# Lifetime extrapolation from a power-law fit: the two-reading model

A pixel transistor is stressed for one week, its threshold shift is fitted by a power law, and the line is extended to the shift that counts as failure. This page derives the error of the extrapolated lifetime and checks it on a case with two readings and four possible outcomes, where every fit can be written down.

## Conventions

The threshold shift $\Delta V_{\rm th}$ is positive and follows $\Delta V_{\rm th}\propto t^{b}$, with $b>0$, from the first reading to failure. Gate bias and temperature are constant. Define

$$x=\ln(t/t_0),\qquad z=\ln(\Delta V_{\rm th}/V_0),$$

with fixed reference values $t_0$ and $V_0$. The true line is $z=a+bx$, and the $n$ readings are

$$z_i=a+bx_i+e_i .$$

- The errors $e_i$ are independent, with mean zero and the same variance $s^2$.
- The times $t_i$ are free of error, and at least two of them differ.
- The fit is ordinary least squares with equal weights and gives $\hat a$, $\hat b$.
- Failure is a fixed shift $\Delta V_{\rm f}$, with $L=\ln(\Delta V_{\rm f}/V_0)$.

The true log lifetime is $y=(L-a)/b$, and its estimate is $\hat y=(L-\hat a)/\hat b$. With

$$m=\frac1n\sum_i x_i,\qquad S=\sum_i(x_i-m)^2,\qquad D=y-m,$$

the statement is

$$\boxed{\;\mathrm{Var}_1(\hat y)=\frac{s^2}{b^2}\left[\frac1n+\frac{(y-m)^2}{S}\right]\;}$$

The index 1 marks the variance of $\hat y$ linearised in the errors. Another choice of $t_0$ shifts $y$ and $m$ equally, so $D$, $S$ and the variance stay the same.

## General derivation

Least squares gives a slope $\hat b=b+\beta$ and a line through the mean point:

$$\beta=\frac1S\sum_i(x_i-m)e_i,\qquad \hat a+\hat b m=a+bm+\bar e,\qquad \bar e=\frac1n\sum_i e_i .$$

Since $L=a+bm+bD$, the fitted line reaches $L$ at

$$\hat y-m=\frac{bD-\bar e}{b+\beta}.$$

Subtracting $D$ gives, without approximation,

$$\hat y-y=-\frac{\bar e+D\beta}{b+\beta}.$$

To first order in the errors the denominator is $b$. The variances of the two terms follow from independence:

$$\mathrm{Var}(\bar e)=\frac{s^2}{n},\qquad \mathrm{Var}(\beta)=\frac{s^2}{S},\qquad \mathrm{Cov}(\bar e,\beta)=\frac{s^2}{nS}\sum_i(x_i-m)=0 .$$

Adding $\mathrm{Var}(\bar e)$ and $D^2\,\mathrm{Var}(\beta)$ and dividing by $b^2$ gives the boxed result. The first term is the error of the line's height at its centre. The second is the error of its slope, carried over the distance $D$.

The words "first-order" matter. For normally distributed errors, $\bar e$ and $\beta$ are uncorrelated and jointly normal, hence independent. The second moment of $\hat y-m$ is then the product of the means of $(bD-\bar e)^2$ and $(b+\beta)^{-2}$. The first factor is positive. The second diverges, because $b+\beta$ has a positive probability density at zero. The full variance is therefore not finite, while the linearised one is.

## Smallest model: two readings, two error values

Two readings are the fewest that fix a line. Put them at $x_1=m-d$ and $x_2=m+d$, with $d>0$, so that $S=2d^2$. Let each error be $+s$ or $-s$ with probability $1/2$, independently. Its mean is zero and its variance is $s^2$, as the conventions require.

Here $\bar e=(e_1+e_2)/2$ and $\beta=(e_2-e_1)/(2d)$. Define

$$r=\frac{s}{bd},\qquad 0<r<1 .$$

The upper bound on $r$ keeps the fitted slope positive in all four outcomes. Inserting them into the formula for $\hat y-y$ gives:

| $e_1$ | $e_2$ | fitted slope | $\hat y-y$ |
|---|---|---|---|
| $+s$ | $+s$ | $b$ | $-s/b$ |
| $-s$ | $-s$ | $b$ | $+s/b$ |
| $-s$ | $+s$ | $b(1+r)$ | $-Dr/(1+r)$ |
| $+s$ | $-s$ | $b(1-r)$ | $+Dr/(1-r)$ |

Equal errors move the line up or down. Opposite errors turn it about its centre.

Each outcome has probability $1/4$. The first two cancel in the mean, which leaves

$$\langle\hat y-y\rangle=\frac{Dr}{4}\left(\frac1{1-r}-\frac1{1+r}\right)=\frac{Dr^2}{2(1-r^2)} .$$

The mean square is

$$\langle(\hat y-y)^2\rangle=\frac{s^2}{2b^2}+\frac{D^2r^2(1+r^2)}{2(1-r^2)^2}.$$

Subtracting the square of the mean gives the full variance of the model:

$$\mathrm{Var}(\hat y)=\frac{s^2}{2b^2}+\frac{D^2r^2(2+r^2)}{4(1-r^2)^2}.$$

### Comparison with the general statement

For $n=2$ and $S=2d^2$ the boxed result reads

$$\mathrm{Var}_1(\hat y)=\frac{s^2}{b^2}\left[\frac12+\frac{D^2}{2d^2}\right]=\frac{s^2}{2b^2}+\frac{D^2r^2}{2}.$$

This is the full variance through order $s^2$. The difference is

$$\mathrm{Var}(\hat y)-\mathrm{Var}_1(\hat y)=\frac{D^2r^4(5-2r^2)}{4(1-r^2)^2}.$$

It starts at order $s^4$ and is positive for $D\neq0$ and $0<r<1$. At $D=0$ the two variances agree for every allowed $s$. For $D>0$ the mean of $\hat y$ also lies above $y$: the outcome with too small a slope lengthens the log lifetime by more than its partner shortens it.

## Numbers for a one-week test

Take a model a-Si:H pixel transistor with an assumed exponent $b=0.5$ and an assumed true shift of 0.5 V after one week. Failure is set at 2 V. The readings are taken after one hour and after one week, each with an assumed logarithmic error $s=0.05$. All lifetimes below belong to this model.

The true lifetime is the test time multiplied by $(\Delta V_{\rm f}/\Delta V_{\rm week})^{1/b}$, which gives 16 weeks. The true shift at the first reading is 0.0386 V. The logarithmic distances are $d=2.56$ and $D=5.33$, and $r=0.0390$.

| $e_1$ | $e_2$ | $\hat y-y$ | extrapolated lifetime (weeks) |
|---|---|---|---|
| $+s$ | $+s$ | −0.100 | 14.5 |
| $-s$ | $-s$ | 0.100 | 17.7 |
| $-s$ | $+s$ | −0.200 | 13.1 |
| $+s$ | $-s$ | 0.217 | 19.9 |

The first-order standard deviation is $\sigma_1=0.1633$, and the full one is $\sigma=0.1636$. A shift of $\hat y$ by $+\sigma_1$ multiplies the lifetime by 1.18. The slope term supplies 81.3 percent of the first-order variance.

Two larger assumed errors show how the full variance departs from the first-order one:

| $s$ | $r$ | $\sigma_1$ | $\sigma$ | mean of $\hat y-y$ |
|---|---|---|---|---|
| 0.05 | 0.0390 | 0.1633 | 0.1636 | 0.00407 |
| 0.2 | 0.156 | 0.6533 | 0.6700 | 0.0666 |
| 0.5 | 0.390 | 1.633 | 1.936 | 0.479 |

## Where to put the readings

Let $x_2$ be the log time of the last reading and define the extrapolation ratio

$$\rho=\frac{y-x_2}{x_2-x_1}=\frac{D-d}{2d}.$$

The two-reading variance becomes

$$\mathrm{Var}_1(\hat y)=\frac{s^2}{b^2}\left[(1+\rho)^2+\rho^2\right].$$

The last reading contributes $(1+\rho)^2$ and the first contributes $\rho^2$. For $y>x_2$, an earlier first reading lowers $\rho$ and with it the variance, as long as the power law and the value of $s$ hold at that earlier time.

For $n$ readings equally spaced in $\ln t$ over the same range,

$$S=\frac{n(n+1)}{3(n-1)}\,d^2 .$$

Compare this with seven readings at the ends of days 1 to 7. The true line, $s$ and the failure shift are unchanged.

| Schedule | $S$ | $D$ | bracket in $\mathrm{Var}_1$ | $\sigma_1$ |
|---|---|---|---|---|
| two: one hour, one week | 13.1 | 5.33 | 2.67 | 0.163 |
| seven, equal steps in $\ln t$, one hour to one week | 20.4 | 5.33 | 1.54 | 0.124 |
| seven, daily | 2.81 | 3.50 | 4.50 | 0.212 |

In this model the seven daily readings give a larger error than the two readings at one hour and one week. Their $1/n$ term is smaller, but they cover a short range of $\ln t$, and the smaller $S$ enlarges the slope term. Seven readings in equal logarithmic steps give the smallest error of the three.

Daily readings give the smallest error when failure comes soon after the test, but their curve rises most steeply and crosses both others before the tabulated lifetime of 16 weeks. The curves show $\sigma_1$ against the true lifetime for the three schedules, with $b=0.5$ and $s=0.05$ held fixed and the lifetime varied through the failure shift.

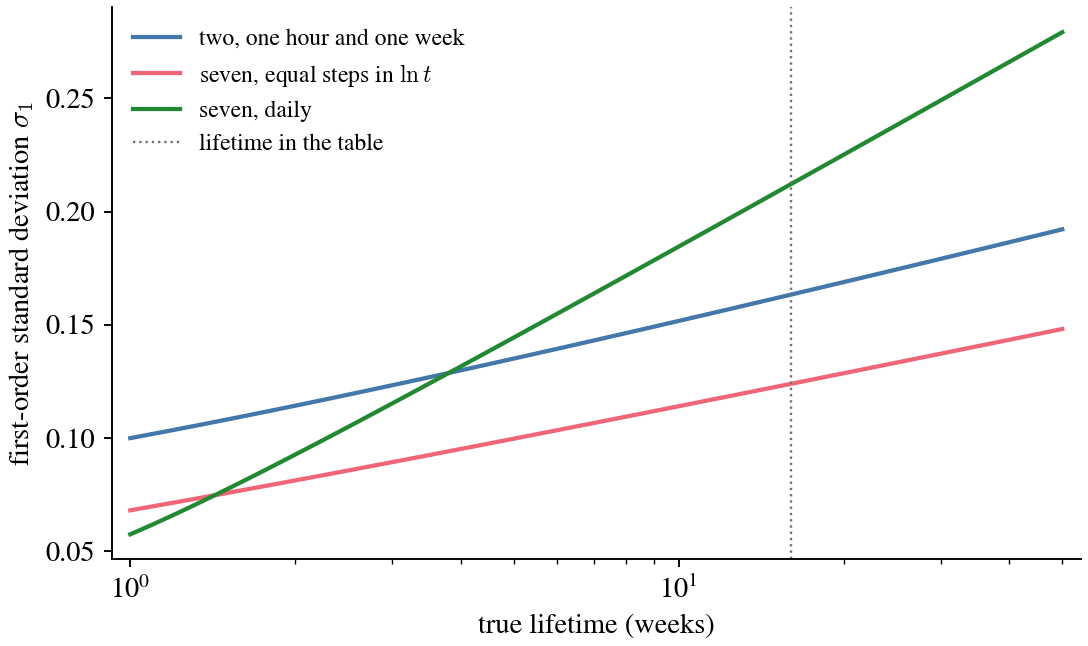

## Exercise: equal voltage error

**Problem.** The two readings now have the same assumed standard error $\delta=0.005$ V in voltage, instead of the same logarithmic error. Find the first-order standard deviation of $\hat y$.

**Solution.** To first order, $s_i=\delta/\Delta V_i$. This gives $s_1=0.130$ after one hour and $s_2=0.0100$ after one week. The boxed formula does not apply, because it assumes equal $s_i$. The line still passes through both points, and its linearised response to the errors is

$$\hat y-y\simeq-\frac{(1+\rho)e_2-\rho e_1}{b}.$$

Hence

$$\mathrm{Var}_1(\hat y)=\frac{(1+\rho)^2s_2^2+\rho^2s_1^2}{b^2},$$

and with $\rho=0.541$ the standard deviation is 0.144. The first reading now supplies the larger part of the variance: its shift is smaller, so the same voltage error is a larger logarithmic error.